# Pikus–Bir transformation and the deformation-potential operator

## What I want, and the premises

I want the first-order effect of a homogeneous strain on Bloch states as an operator that acts on functions with the periodicity of the *unstrained* crystal. Then the zone-centre functions of the unstrained crystal can serve as the basis, and strain enters k·p theory as a set of matrix elements.

My premises and conventions are:

1. The strain is homogeneous and free of rotation. A lattice vector $\mathbf R$ becomes $\mathbf R'=(1+e)\mathbf R$, with $e$ a constant, real, symmetric tensor. Elongation is positive, and the off-diagonal $e_{ij}$ are tensor components.
2. The electron moves in a local potential, without spin–orbit coupling. The potential is $V_0(\mathbf r)$ before and $V_e(\mathbf r')$ after straining, and each has the period of its own lattice.
3. At fixed $\mathbf r$, the function $V_e((1+e)\mathbf r)$ is differentiable in $e$ at $e=0$, in the sense of matrix elements between fixed functions.
4. I keep terms of first order in $e$. The wave vector is kept to all orders.

Primed quantities belong to the laboratory coordinates of the strained crystal, with $\mathbf p'=-i\hbar\nabla'$. Unprimed ones belong to the transformed coordinates, with $\mathbf p=-i\hbar\nabla$. The starting Hamiltonians are

$$H_0=\frac{p^2}{2m_0}+V_0(\mathbf r),\qquad H_e=\frac{p'^2}{2m_0}+V_e(\mathbf r').$$

## Why I do not expand $V_e(\mathbf r)-V_0(\mathbf r)$

The tempting perturbation is the difference of the two potentials at the same laboratory point. But the site $\mathbf R$ has moved by $e\mathbf R$, which grows in proportion to the distance from the origin. However small $e$ is, there are cells in which the displacement is comparable with the lattice constant, and there the difference of the potentials is not of first order in $e$. The two potentials also have different periods, so their difference does not have the period of the unstrained lattice. I therefore change coordinates first.

## Step 1: the coordinate change is unitary

I set $\mathbf r'=(1+e)\mathbf r$ and assign to each $\psi(\mathbf r')$ the function

$$\varphi(\mathbf r)=\sqrt{\det(1+e)}\;\psi\big((1+e)\mathbf r\big).$$

For small $e$ the determinant is positive. Since $d^3r'=\det(1+e)\,d^3r$, the norm is preserved, and the map is invertible. It is therefore unitary, and the transformed Hamiltonian has the same eigenvalues as $H_e$.

By the chain rule,

$$\frac{\partial}{\partial r_j}=\sum_i\frac{\partial r'_i}{\partial r_j}\frac{\partial}{\partial r'_i}=\sum_i(\delta_{ij}+e_{ij})\frac{\partial}{\partial r'_i}.$$

With $e$ symmetric this reads $\mathbf p=(1+e)\mathbf p'$, so

$$\mathbf p'=(1+e)^{-1}\mathbf p=(1-e)\mathbf p+O(e^2).$$

## Step 2: kinetic energy

The components of $\mathbf p$ commute with one another and with the constants $e_{ij}$. Hence

$$\frac{p'^2}{2m_0}=\frac{1}{2m_0}\,\mathbf p\cdot(1+e)^{-2}\mathbf p=\frac{p^2}{2m_0}-\frac{1}{m_0}\sum_{ij}e_{ij}\,p_ip_j+O(e^2).$$

The factor 2 from the square cancels the 2 in $2m_0$.

## Step 3: potential energy

In the new coordinates the potential is $U_e(\mathbf r)=V_e((1+e)\mathbf r)$. For an unstrained lattice vector $\mathbf R$,

$$U_e(\mathbf r+\mathbf R)=V_e(\mathbf r'+\mathbf R')=V_e(\mathbf r')=U_e(\mathbf r).$$

The unstrained periodicity is restored, and this holds to all orders in $e$. By premise 3 I can write

$$V_e\big((1+e)\mathbf r\big)-V_0(\mathbf r)=\sum_{ij}V_{ij}(\mathbf r)\,e_{ij}+O(e^2),\qquad V_{ij}=V_{ji}.$$

Each $V_{ij}$ has the period of the unstrained lattice, because the left side has it for every $e$.

A concrete case is a crystal with one atom per cell whose atomic potentials $v$ have finite range and move rigidly with the sites. Then $V_e(\mathbf r')=\sum_{\mathbf R}v(\mathbf r'-\mathbf R')$. With $\boldsymbol\rho=\mathbf r-\mathbf R$ the argument becomes $(1+e)\boldsymbol\rho$, and for differentiable $v$ the expansion gives

$$V_{ij}=\frac12\sum_{\mathbf R}\left(\rho_i\frac{\partial v}{\partial\rho_j}+\rho_j\frac{\partial v}{\partial\rho_i}\right).$$

The displacement now enters through the distance from the *nearby* atom, not from the origin. That is what the transformation has gained.

## Step 4: the deformation-potential operator

Adding steps 2 and 3, I get

$$H=H_0+\sum_{ij}D_{ij}e_{ij}+O(e^2),\qquad \boxed{D_{ij}=-\frac{p_ip_j}{m_0}+V_{ij}(\mathbf r)}$$

The energy zero needs a convention. If a constant $\sum_{ij}c_{ij}e_{ij}$ is added to $V_e$, then $D_{ij}$ gains $c_{ij}$ times the identity. All levels shift together, and their separations stay as they were.

## Step 5: Bloch states and the cross term

A Bloch state of the strained crystal has the phase factor $e^{i\mathbf k'\cdot\mathbf r'}$, where $\mathbf k'$ is the true wave vector. Since

$$\mathbf k'\cdot\mathbf r'=\mathbf k'\cdot(1+e)\mathbf r=\mathbf k\cdot\mathbf r,\qquad \mathbf k=(1+e)\mathbf k',$$

I have $\mathbf k'=(1-e)\mathbf k$ to first order. The remaining factor $u(\mathbf r)$ has the unstrained period. Taking out the phase replaces $\mathbf p$ by $\mathbf p+\hbar\mathbf k$ in the kinetic energy of step 2:

$$H(\mathbf k)=H_0+\frac{\hbar}{m_0}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m_0}+\sum_{ij}D_{ij}e_{ij}-\frac{2\hbar}{m_0}\mathbf k\cdot e\,\mathbf p-\frac{\hbar^2}{m_0}\mathbf k\cdot e\,\mathbf k.$$

Now I insert $\mathbf k=(1+e)\mathbf k'$. Two terms of zeroth order in $e$ produce corrections:

$$\frac{\hbar}{m_0}\mathbf k\cdot\mathbf p=\frac{\hbar}{m_0}\mathbf k'\cdot\mathbf p+\frac{\hbar}{m_0}\mathbf k'\cdot e\,\mathbf p,$$

$$\frac{\hbar^2k^2}{2m_0}=\frac{\hbar^2k'^2}{2m_0}+\frac{\hbar^2}{m_0}\mathbf k'\cdot e\,\mathbf k'+O(e^2).$$

The first correction cancels half of the cross term. The second cancels the term quadratic in the wave vector. What remains is

$$\boxed{H(\mathbf k')=H_0+\frac{\hbar}{m_0}\mathbf k'\cdot\mathbf p+\frac{\hbar^2k'^2}{2m_0}+\sum_{ij}D_{ij}e_{ij}-\frac{\hbar}{m_0}\mathbf k'\cdot e\,\mathbf p}$$

So the coefficient of the cross term depends on the wave vector in use: $-2\hbar/m_0$ with $\mathbf k$, and $-\hbar/m_0$ with $\mathbf k'$. At the zone centre $\mathbf k=\mathbf k'=0$, and the strain acts through $D_{ij}$ alone.

**Check with free electrons.** For $V_0=V_e=0$ I take $u=e^{i\mathbf G\cdot\mathbf r}$, with $\mathbf G$ an unstrained reciprocal lattice vector. In the laboratory this is a plane wave of wave vector $\mathbf k'+(1-e)\mathbf G$. Its energy changes at fixed $\mathbf k'$ by

$$-\frac{\hbar^2}{m_0}(\mathbf k'+\mathbf G)\cdot e\,\mathbf G.$$

The operator gives $-\hbar^2\mathbf G\cdot e\,\mathbf G/m_0$ from $D_{ij}$ and $-\hbar^2\mathbf k'\cdot e\,\mathbf G/m_0$ from the cross term. The sum is the same.

## Step 6: matrix elements

The functions $u_{n}(\mathbf r)$ that solve $H_0u_n=E_nu_n$ with the unstrained period form a complete set for such functions. I normalise them in one unstrained cell. In this basis

$$H_{nm}=\left(E_n+\frac{\hbar^2k'^2}{2m_0}\right)\delta_{nm}+\frac{\hbar}{m_0}\mathbf k'\cdot\mathbf p_{nm}+\sum_{ij}e_{ij}\left[\langle n|D_{ij}|m\rangle-\frac{\hbar}{m_0}k'_i\,\langle n|p_j|m\rangle\right].$$

The numbers $\langle n|D_{ij}|m\rangle$ are the deformation potentials. For a nondegenerate zone-centre level, first-order perturbation theory gives

$$\Delta E_n=\sum_{ij}e_{ij}\langle n|D_{ij}|n\rangle.$$

For a degenerate level, the first-order shifts are the eigenvalues of the matrix $\sum_{ij}e_{ij}\langle n|D_{ij}|m\rangle$ within the degenerate set.

The same rule applies to a nondegenerate Bloch level at fixed $\mathbf k'\neq0$. There the expectation value of the whole bracket is taken in the unstrained periodic function $u_{\mathbf k'}$.

## Numerical illustration: a stretched Kronig–Penney chain

**The model.** An electron of mass $m_0$ moves along a chain of delta barriers,

$$V_0(x)=\lambda\sum_n\delta(x-na),\qquad \lambda>0.$$

I assume a period $a=$ 0.5 nm and a barrier strength $\lambda=$ 0.2 eV nm. The chain is stretched by 1 percent, so $e_{xx}=e=$ 0.01. I further assume that each barrier keeps its strength $\lambda$, and that the potential between barriers stays at zero. Barrier $n$ moves by $nea$, which reaches half a period at $n=$ 50. This is the trouble with the untransformed difference in numbers.

**The operator.** Since $\delta((1+e)x)=\delta(x)/(1+e)$ for $1+e>0$,

$$V_e((1+e)x)=\frac{V_0(x)}{1+e},\qquad V_{xx}=-V_0,\qquad D_{xx}=-\frac{p^2}{m_0}-V_0.$$

The expectation value of $p^2$ is understood as $\hbar^2\int|\varphi'|^2dx$, which is well defined for functions with kinks at the barriers.

**The unstrained levels.** I write $E=\hbar^2q^2/2m_0$, $y=qa$, $\kappa=k'a$ and $t=x/a$. For $\sin y\neq0$ a Bloch function in the cell $0\le t\le1$ is

$$\psi(t)=\sin[y(1-t)]+e^{i\kappa}\sin(yt),$$

because $\psi(1)=e^{i\kappa}\psi(0)$. The slope with respect to $t$ must jump at a barrier by $2P\psi(0)$, with $P=m_0\lambda a/\hbar^2$. The slope just left of $t=0$ is $e^{-i\kappa}$ times that just left of $t=1$. The jump is therefore $2y(\cos\kappa-\cos y)$, and with $\psi(0)=\sin y$

$$\cos\kappa=\cos y+P\,\frac{\sin y}{y}.$$

Here $P=$ 1.31. At $\kappa=0$ I put $y=2\theta$ and divide by $\sin\theta$, which leaves $\theta\tan\theta=P/2$. The left side rises from 0 to infinity on $0<\theta<\pi/2$, so there is one root in this interval, and it belongs to the lowest level: $\theta=$ 0.7313. The energy is

$$E_1=\frac{2\hbar^2\theta^2}{m_0a^2},$$

which is 0.3260 eV.

**The deformation potential.** At $\kappa=0$ the function is proportional to $\cos[\theta(2t-1)]$. With $s=\sin2\theta/(2\theta)$, the averages of $\cos^2$ and $\sin^2$ over the cell are $(1+s)/2$ and $(1-s)/2$. Hence

$$\left\langle\frac{p^2}{2m_0}\right\rangle=E_1\frac{1-s}{1+s},\qquad \langle V_0\rangle=E_1\frac{2s}{1+s}.$$

These are 0.0622 eV and 0.264 eV. Taking minus twice the first and minus the second,

$$\Xi=\langle D_{xx}\rangle=-\frac{2E_1}{1+s}.$$

The value is −0.3882 eV, and the first-order shift $e\,\Xi$ is −3.882 meV.

**Comparison with the stretched chain.** I can solve the stretched chain directly by replacing $a$ with $(1+e)a$, both in $P$ and in the energy formula. The lowest zone-centre level then moves by −3.842 meV. The first-order result differs from this by 1.0 percent.

**A point away from the zone centre.** To see the cross term at work I take $k'a=$ 2. On $0<y<\pi$ the right side of the dispersion relation falls steadily from $1+P$ to $-1$, so the lowest band has one root, $y=$ 2.440. I define

$$N=\int_0^1|\psi|^2dt,\quad K=\int_0^1\left|\frac{d\psi}{dt}\right|^2dt,\quad J=\mathrm{Im}\,\psi^*\frac{d\psi}{dt}=y\sin\kappa\sin y.$$

The periodic part is $u=e^{-i\kappa t}\psi$, so $p$ acting on $u$ corresponds to $p-\hbar k'$ acting on $\psi$:

$$\langle u|p|u\rangle=\frac{\hbar}{a}\left(\frac JN-\kappa\right),\qquad \langle u|p^2|u\rangle=\frac{\hbar^2}{a^2}\left(\frac KN-\frac{2\kappa J}{N}+\kappa^2\right),$$

$$\langle u|V_0|u\rangle=\frac{\lambda\sin^2y}{aN}.$$

The first-order shifts at fixed $k'$, next to the directly solved one, are:

| Contribution | Shift (meV) |
|---|---|
| $e\,\langle u\lvert D_{xx}\rvert u\rangle$ | −5.62 |
| $-(\hbar k'e/m_0)\langle u\lvert p\rvert u\rangle$ | 0.913 |
| Sum of the two | −4.71 |
| Direct solution of the stretched chain | −4.68 |

In the direct solution $k'$ is held fixed, so $\kappa$ becomes $(1+e)\kappa$ along with $P\to(1+e)P$. The operator $D_{xx}$ alone misses the direct shift by more than a tenth, and adding the cross term with coefficient $-\hbar/m_0$ brings the sum to within a twentieth of it.

How does the importance of the cross term change with the wave vector? The shifts of the lowest band are plotted against $k'a$ for $e=$ 0.01, $a=$ 0.5 nm and $\lambda=$ 0.2 eV nm. At the zone centre $D_{xx}$ alone suffices, but towards the zone boundary it departs more and more from the direct solution, while the sum with the cross term stays close to it.

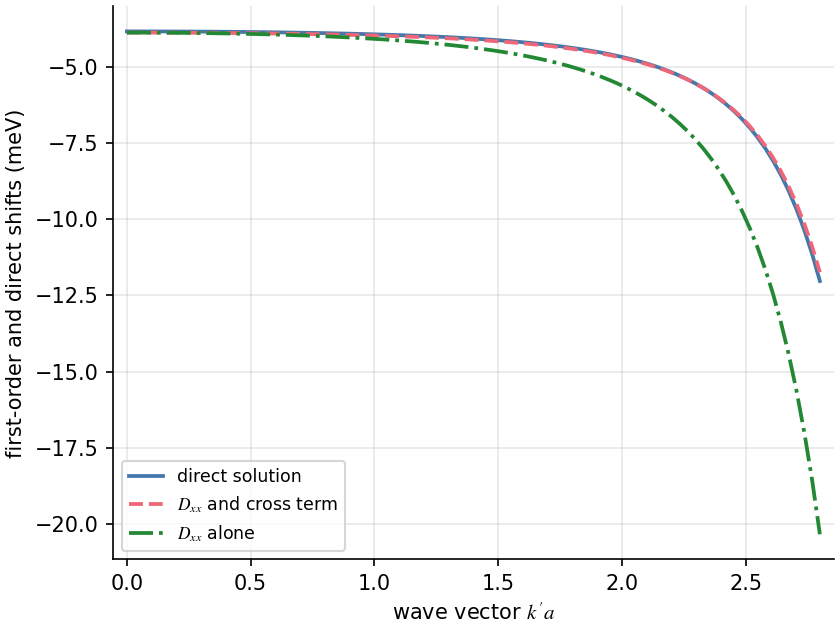

